Dear colleague,

The action of a hard rf pulse on a deuteron follows from one identity of spin 1, $J_y^3=J_y$. I will take you from that identity to the pulse length and signal for a model of your D₂O ice in eight problems, each with its solution.

I measure angular momentum in units of $\hbar$, so that $[J_x,J_y]=iJ_z$ and cyclically. The states $|m\rangle$ are the eigenstates of $J_z$ for $j=1$, and rows and columns run in the order $m=+1,0,-1$. The phases are those of Condon and Shortley: with $J_\pm=J_x\pm iJ_y$,

$$J_\pm|m\rangle=\sqrt{2-m(m\pm1)}\,|m\pm1\rangle .$$

Rotations are active and right-handed. The matrix we want is

$$d(\beta)=e^{-i\beta J_y},\qquad d_{m'm}(\beta)=\langle m'|e^{-i\beta J_y}|m\rangle ,$$

for real $\beta$. I abbreviate $c=\cos\beta$ and $s=\sin\beta$.

## Problem 1. The cube of the generator

Write down $J_y$ for spin 1, show that $J_y^3=J_y$, and find all higher powers.

**Solution.** The ladder formula gives $J_+|0\rangle=\sqrt2\,|{+1}\rangle$, $J_+|{-1}\rangle=\sqrt2\,|0\rangle$ and $J_+|{+1}\rangle=0$, and $J_-$ is the adjoint of $J_+$. From $J_y=(J_+-J_-)/2i$ you get

$$J_y=\frac1{\sqrt2}\begin{pmatrix}0&-i&0\\ i&0&-i\\ 0&i&0\end{pmatrix},\qquad J_y^2=\frac12\begin{pmatrix}1&0&-1\\ 0&2&0\\ -1&0&1\end{pmatrix}.$$

One more multiplication gives

$$J_y^3=\frac1{2\sqrt2}\begin{pmatrix}0&-2i&0\\ 2i&0&-2i\\ 0&2i&0\end{pmatrix}=J_y .$$

Multiplying repeatedly by $J_y^2$ shows by induction that $J_y^{2k+1}=J_y$ for $k\ge0$ and $J_y^{2k}=J_y^2$ for $k\ge1$. The second rule starts at $k=1$ because $J_y^2$ differs from the unit matrix.

## Problem 2. Summing the exponential

Reduce $e^{-i\beta J_y}$ to a polynomial of second degree in $J_y$.

**Solution.** The exponential series of a finite matrix converges absolutely, so you may sort it into the zeroth term, the odd terms and the remaining even terms. By Problem 1,

$$e^{-i\beta J_y}=1+J_y\sum_{k=0}^\infty\frac{(-i\beta)^{2k+1}}{(2k+1)!}+J_y^2\sum_{k=1}^\infty\frac{(-i\beta)^{2k}}{(2k)!}.$$

The first sum is $-i\sin\beta$. The second is the cosine series without its leading term, $\cos\beta-1$. Hence

$$\boxed{e^{-i\beta J_y}=1-iJ_y\sin\beta-J_y^2\,(1-\cos\beta)}\tag{1}$$

You can check this on the eigenvectors of $J_y$. An eigenvalue obeys $\lambda^3=\lambda$, so it is $0$ or $\pm1$. The right side of (1) then takes the value $1$ or $\cos\beta\mp i\sin\beta$, which is $e^{-i\beta\lambda}$ in each case. Since the derivation used nothing but the cubic identity, (1) holds with $J_y$ replaced by any matrix that equals its own cube.

## Problem 3. The nine elements

Find $d_{m'm}(\beta)$, and evaluate the rotations through $\pi/2$, $\pi$ and $2\pi$.

**Solution.** Insert the two matrices of Problem 1 in (1). The term in $J_y$ fills the places with $|m'-m|=1$, while the unit matrix and the term in $J_y^2$ fill the diagonal and the corners:

$$d(\beta)=\begin{pmatrix}(1+c)/2&-s/\sqrt2&(1-c)/2\\ s/\sqrt2&c&-s/\sqrt2\\ (1-c)/2&s/\sqrt2&(1+c)/2\end{pmatrix}.\tag{2}$$

In particular,

$$d_{11}=\frac{1+\cos\beta}2,\quad d_{10}=-\frac{\sin\beta}{\sqrt2},\quad d_{1,-1}=\frac{1-\cos\beta}2,\quad d_{00}=\cos\beta .$$

The matrix is real, and transposing it reverses the sign of $s$. Thus $d(\beta)^T=d(-\beta)=d(\beta)^{-1}$, and $d$ is orthogonal.

Column $m$ holds the amplitudes of the rotated state $d(\beta)|m\rangle$. Squaring the first column, you find that a spin starting in $|{+1}\rangle$ ends in $m'=+1,0,-1$ with the probabilities

$$w_{+1}=\cos^4\frac\beta2,\qquad w_0=\frac12\sin^2\beta,\qquad w_{-1}=\sin^4\frac\beta2 .\tag{3}$$

At $\beta=\pi/2$ these are $1/4$, $1/2$ and $1/4$. At $\beta=\pi$ the matrix gives $d(\pi)|m\rangle=(-1)^{1-m}|{-m}\rangle$, which exchanges the outer levels. At $\beta=2\pi$ it is the unit matrix.

## Problem 4. The Cartesian rotation in disguise

Find a unitary matrix $U$ that turns $d(\beta)$ into the rotation matrix of ordinary vectors about the $y$ axis.

**Solution.** On complex three-component vectors define the matrices $S_k$, for $k=x,y,z$, by $S_k\mathbf v=i\,\mathbf e_k\times\mathbf v$. Introduce the orthonormal spherical basis

$$\mathbf e_{\pm1}=\mp\frac{\mathbf e_x\pm i\mathbf e_y}{\sqrt2},\qquad \mathbf e_0=\mathbf e_z .$$

Working out the cross products gives $S_z\mathbf e_m=m\,\mathbf e_m$ and

$$S_x\mathbf e_{\pm1}=\frac{\mathbf e_0}{\sqrt2},\qquad S_x\mathbf e_0=\frac{\mathbf e_{+1}+\mathbf e_{-1}}{\sqrt2},$$

$$S_y\mathbf e_{\pm1}=\pm\frac{i\,\mathbf e_0}{\sqrt2},\qquad S_y\mathbf e_0=\frac{-i\,\mathbf e_{+1}+i\,\mathbf e_{-1}}{\sqrt2}.$$

These are the actions of $J_z$, $J_x$ and $J_y$ on the states $|m\rangle$. Take the $\mathbf e_m$ as the columns of

$$U=\frac1{\sqrt2}\begin{pmatrix}-1&0&1\\ -i&0&-i\\ 0&\sqrt2&0\end{pmatrix}.$$

This matrix is unitary because its columns are orthonormal, and $UJ_kU^\dagger=S_k$ for all three components. Now $-iS_y\mathbf v=\mathbf e_y\times\mathbf v$ and $S_y^2=\mathrm{diag}(1,0,1)$, so (1) becomes

$$U\,d(\beta)\,U^\dagger=1-iS_y\,s-S_y^2\,(1-c)=\begin{pmatrix}c&0&s\\ 0&1&0\\ -s&0&c\end{pmatrix}=R_y(\beta).\tag{4}$$

This is the right-handed rotation about $y$, which tips $\mathbf e_z$ toward $\mathbf e_x$. The same $U$ serves for every angle.

For a real unit vector $\mathbf n$, the double cross product gives

$$(\mathbf n\cdot\mathbf S)^2\,\mathbf v=\mathbf v-\mathbf n\,(\mathbf n\cdot\mathbf v).\tag{5}$$

A third application of $\mathbf n\cdot\mathbf S$ removes the last term, so $(\mathbf n\cdot\mathbf J)^3=\mathbf n\cdot\mathbf J$. You may therefore use (1) for a rotation about any axis, with $\mathbf n\cdot\mathbf J$ in place of $J_y$.

## Problem 5. The quadrupole frequency of a site

Take a spin 1 in a static magnetic field along $z$, with an axially symmetric quadrupole coupling

$$H_Q=\hbar\omega_\parallel\left[(\mathbf n\cdot\mathbf J)^2-\tfrac23\right].$$

The axis $\mathbf n$ is fixed and makes the angle $\theta$ with the field. Find the level shifts to first order in $H_Q$, with the Zeeman interaction as the unperturbed Hamiltonian.

**Solution.** The Zeeman levels are nondegenerate, so the shifts are the diagonal elements of $H_Q$. A rotation about $z$ multiplies each $|m\rangle$ by a phase and leaves these elements unchanged, which lets us put $\mathbf n$ in the $xz$ plane.

Then $\mathbf n=R_y(\theta)\mathbf e_z$, and by (4) this vector corresponds to the state $d(\theta)|0\rangle$. Equation (5) says that $(\mathbf n\cdot\mathbf J)^2$ is the unit matrix minus the projector on that state. Therefore

$$\langle m|H_Q|m\rangle=\hbar\omega_\parallel\left[\tfrac13-d_{m0}(\theta)^2\right].$$

By (2), the bracket is $\tfrac13-\tfrac12\sin^2\theta$ for $m=\pm1$ and $\tfrac13-\cos^2\theta$ for $m=0$. Both cases are contained in the operator $\hbar\omega_Q(J_z^2-\tfrac23)$, with

$$\omega_Q=\omega_\parallel\,\frac{3\cos^2\theta-1}2 .\tag{6}$$

The outer levels move by $\hbar\omega_Q/3$ and the middle level by $-2\hbar\omega_Q/3$. The two transitions between neighbouring levels thus lie at offsets $\pm\omega_Q$ from the Larmor frequency.

## Problem 6. A hard pulse

Apply a rectangular rf pulse of length $\tau$ at the Larmor frequency. I work in the rotating frame, in the rotating-wave approximation, and leave out relaxation and couplings between spins. The rf phase defines the $y$ axis, so that the Hamiltonian is

$$H/\hbar=\omega_1J_y+\omega_Q\left(J_z^2-\tfrac23\right),\tag{7}$$

with nutation frequency $\omega_1>0$ during the pulse and $\omega_1=0$ afterwards. Define

$$\beta=\omega_1\tau,\qquad \kappa=\frac{\omega_Q}{2\omega_1}.$$

By a hard pulse I mean the limit $\kappa\to0$ at fixed $\beta$, in which the propagator of the pulse is $d(\beta)$.

Let the initial density matrix $\rho$ be diagonal, with populations $p_m$ that sum to 1. Describe it by the polarization $P=p_{+1}-p_{-1}$ and the alignment $A=p_{+1}+p_{-1}-2p_0=1-3p_0$. Find both after a hard pulse, and find the signal $\langle J_+\rangle$ at a time $t$ after the pulse ends.

**Solution.** The pulse produces $\rho'=d\rho\,d^T$, with populations $p'_{m'}=\sum_m d_{m'm}^2\,p_m$. From (2),

$$p'_{+1}-p'_{-1}=\frac{(1+c)^2-(1-c)^2}4\,P,\qquad p'_0=\frac{s^2}2(1-p_0)+c^2p_0 .$$

With $A'=1-3p'_0$ these become

$$P'=P\cos\beta,\qquad A'=A\,\frac{3\cos^2\beta-1}2 .\tag{8}$$

The coherences between neighbouring levels follow from the same product. For the upper pair,

$$\rho'_{0,1}=\frac s{\sqrt2}\left[\frac{1+c}2\,p_{+1}-c\,p_0-\frac{1-c}2\,p_{-1}\right]=\frac{s\,(P+Ac)}{2\sqrt2},$$

and for the lower pair,

$$\rho'_{-1,0}=\frac s{\sqrt2}\left[\frac{1-c}2\,p_{+1}+c\,p_0-\frac{1+c}2\,p_{-1}\right]=\frac{s\,(P-Ac)}{2\sqrt2}.$$

Free evolution under (7) multiplies the first by $e^{i\omega_Qt}$ and the second by $e^{-i\omega_Qt}$. The signal is $\sqrt2$ times their sum:

$$\langle J_+\rangle=\frac{\sin\beta}2\left[(P+A\cos\beta)\,e^{i\omega_Qt}+(P-A\cos\beta)\,e^{-i\omega_Qt}\right].\tag{9}$$

You can read both initial quantities from this doublet. The sum of the two line amplitudes is $P\sin\beta$, and their difference is $A\sin\beta\cos\beta$. A $\pi/2$ pulse maximizes the magnitude of the sum and makes the lines equal, whereas a $\pi/4$ pulse maximizes the magnitude of the difference.

## Problem 7. A pulse of finite strength

Keep $\kappa$ finite in (7). Find the propagator, the probabilities that replace (3), and the signal for $A=0$.

**Solution.** Use the Cartesian basis of Problem 4, writing $|x\rangle,|y\rangle,|z\rangle$ for its unit vectors. By (5), $S_z^2=1-|z\rangle\langle z|$, so

$$UHU^\dagger/\hbar=\omega_1\left[S_y+\kappa\,\bigl(1-2|z\rangle\langle z|\bigr)\right]-\omega_Q/6 .$$

I drop the constant, which contributes an overall phase. The vector $|y\rangle$ is an eigenvector of the square bracket with eigenvalue $\kappa$. On the pair $|x\rangle,|z\rangle$ the bracket acts as

$$B=\begin{pmatrix}\kappa&i\\ -i&-\kappa\end{pmatrix},\qquad B^2=u^2,\qquad u=\sqrt{1+\kappa^2}.$$

Sorting the series as in Problem 2 gives $e^{-i\beta B}=\cos u\beta-i(B/u)\sin u\beta$. In the order $x,y,z$ the propagator is therefore

$$V=\begin{pmatrix}a&0&b\\ 0&e^{-i\kappa\beta}&0\\ -b&0&a^*\end{pmatrix},\qquad a=\cos u\beta-\frac{i\kappa}u\sin u\beta,\qquad b=\frac{\sin u\beta}u .\tag{10}$$

At $\kappa=0$ it reduces to the rotation (4). Applying $V$ to $\mathbf e_{+1}$ and projecting on the three spherical vectors, you obtain

$$w_{\pm1}=\frac14\left|e^{-i\kappa\beta}\pm a\right|^2,\qquad w_0=\frac{b^2}2 .\tag{11}$$

For $A=0$ the initial state is $\rho=\tfrac13+\tfrac12PJ_z$. Its constant part gives no signal. Since $S_z=-i|x\rangle\langle y|+\text{h.c.}$, where h.c. is the Hermitian conjugate,

$$VS_zV^\dagger=-i\,e^{i\kappa\beta}\bigl(a|x\rangle-b|z\rangle\bigr)\langle y|+\text{h.c.}$$

Free evolution leaves $|x\rangle\langle y|$ unchanged and multiplies $|z\rangle\langle y|$ by $e^{i\omega_Qt}$. The trace with $S_y$ vanishes, because $S_y$ connects $x$ with $z$. The trace with $S_x$ follows from $\langle y|S_x|z\rangle=-i$ and equals $2b\cos(\omega_Qt+\kappa\beta)$. As $\kappa\beta=\omega_Q\tau/2$,

$$\langle J_+\rangle=P\,b\,\cos\!\left[\omega_Q\left(t+\frac\tau2\right)\right].\tag{12}$$

Compare this with (9) at $A=0$, which is $P\sin\beta\cos\omega_Qt$. The finite pulse replaces $\sin\beta$ by $b$ and gives the two lines the phases $\pm\kappa\beta$.

## Problem 8. Deuterons in D₂O ice

Model each deuteron in your ice as a static spin 1 governed by (7), with the coupling axis taken along its O–D bond. For the coupling I assume the round value $\omega_\parallel/2\pi$ = 150 kHz, so the numbers below belong to this model. Let your nutation frequency be $\omega_1/2\pi$ = 300 kHz. Start from $p_m=(1+\xi m)/3$, the Boltzmann distribution of the Zeeman levels to first order in $\xi$, their spacing divided by $k_BT$, with $m=+1$ taken lowest.

(a) Find the length of a $\pi/2$ pulse and the effect of hard $\pi/2$ and $\pi$ pulses.

(b) Compare the hard $\pi/2$ pulse with the finite one for bonds along the field, across it, and at the angle where $\omega_Q$ vanishes.

(c) Find the nutation frequency at which a $\pi/2$ pulse gives at least 0.99 of the hard-pulse amplitude for every bond direction.

**Solution.** (a) The pulse length is $\tau=\pi/2\omega_1$ = 833 ns. The initial state has $P=2\xi/3$ and $A=0$. By (8), a hard $\pi/2$ pulse makes $P'=A'=0$, so the three populations become equal. By (9), it leaves the signal $P\cos\omega_Qt$, a doublet of equal lines. A hard $\pi$ pulse, twice as long, reverses $P$ and gives no signal.

(b) By (6), $\omega_Q$ vanishes at $\cos^2\theta=1/3$, that is, at $\theta$ = 54.7°. There $\kappa=0$, and the rotation matrix (2) is the propagator at any rf strength. The table follows from (6), (10) and (11) at $\beta=\pi/2$. Its probabilities refer to a spin starting in $|{+1}\rangle$, and its middle row is also the hard-pulse result for every bond direction.

| Bond direction | $\omega_Q/2\pi$ (kHz) | $\kappa$ | $w_{+1}$ | $w_0$ | $w_{-1}$ | $b$ | $\kappa\beta$ (degrees) |
|---|---|---|---|---|---|---|---|
| along the field | 150 | 0.250 | 0.289 | 0.469 | 0.241 | 0.969 | 22.50 |
| $\cos^2\theta=1/3$ | 0 | 0 | 1/4 | 1/2 | 1/4 | 1 | 0 |
| across the field | −75 | −0.125 | 0.260 | 0.492 | 0.248 | 0.992 | -11.25 |

At this flip angle $b=\sin(\pi u/2)/u=1-\kappa^2/2+O(\kappa^4)$. The loss of amplitude is thus of second order in $\kappa$, while the phase $\kappa\pi/2$ is of first order.

(c) For $1\le u\le2$, both $\sin(\pi u/2)$ and $1/u$ are nonnegative and decreasing, so $b$ decreases as $|\kappa|$ grows. For $u>2$ we have $|b|<1/2$, which is below your target. By (6), $|\omega_Q|$ is largest for bonds along the field, so these bonds set the requirement.

Solving $b$ = 0.99 numerically gives $|\kappa|$ = 0.142. Dividing $\omega_\parallel/2\pi$ by twice this value, you need a nutation frequency $\omega_1/2\pi$ of at least 530 kHz, which means a $\pi/2$ pulse of at most 472 ns.

The nutation frequency $\omega_1/2\pi$ is varied in the figure, which shows the amplitude $b$ for bonds along and across the field, with $\omega_\parallel/2\pi$ = 150 kHz and the pulse length adjusted to keep $\beta=\pi/2$. Both curves rise toward the hard-pulse value 1, the loss being about four times as large along the field as across it. At your present 300 kHz the bonds across the field already exceed the target of 0.99, while those along it reach the target only at 530 kHz.

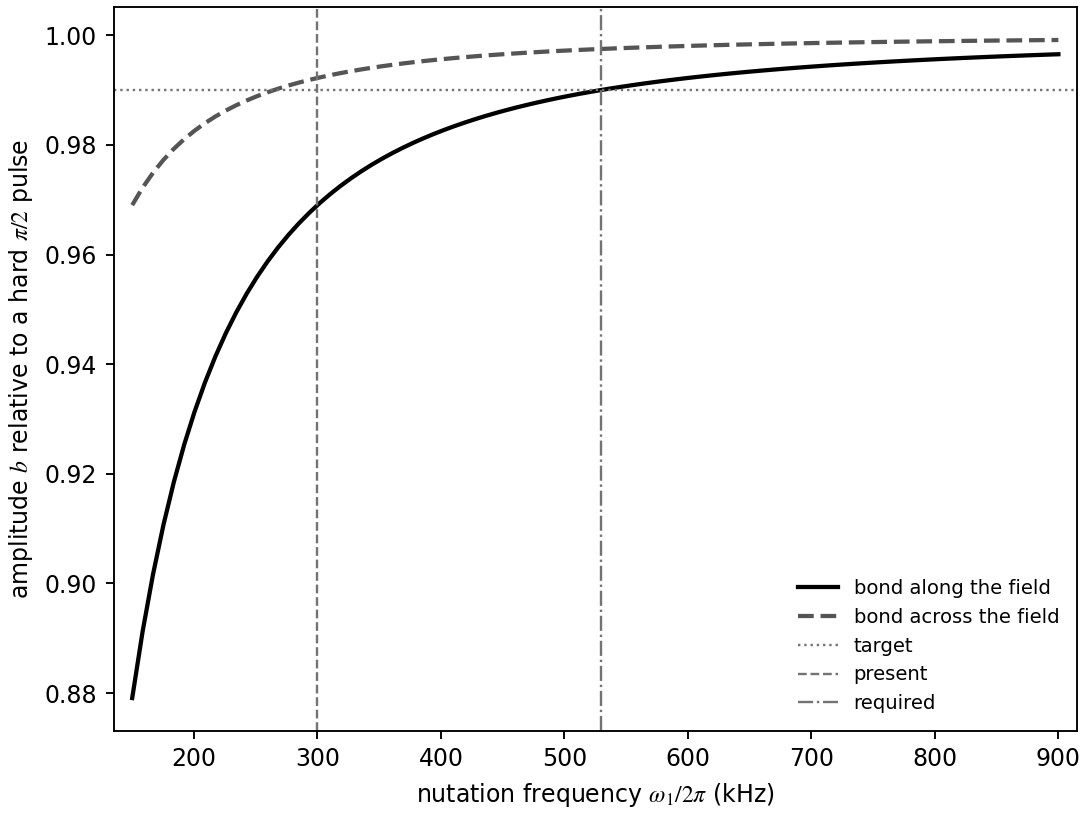

At your present 300 kHz, (12) lets you absorb the phases of all sites at once by counting time from the centre of the pulse, 417 ns before its end. With that origin, every deuteron of the model gives the signal predicted by the rotation matrix (2), multiplied by a factor between 0.969 and 1.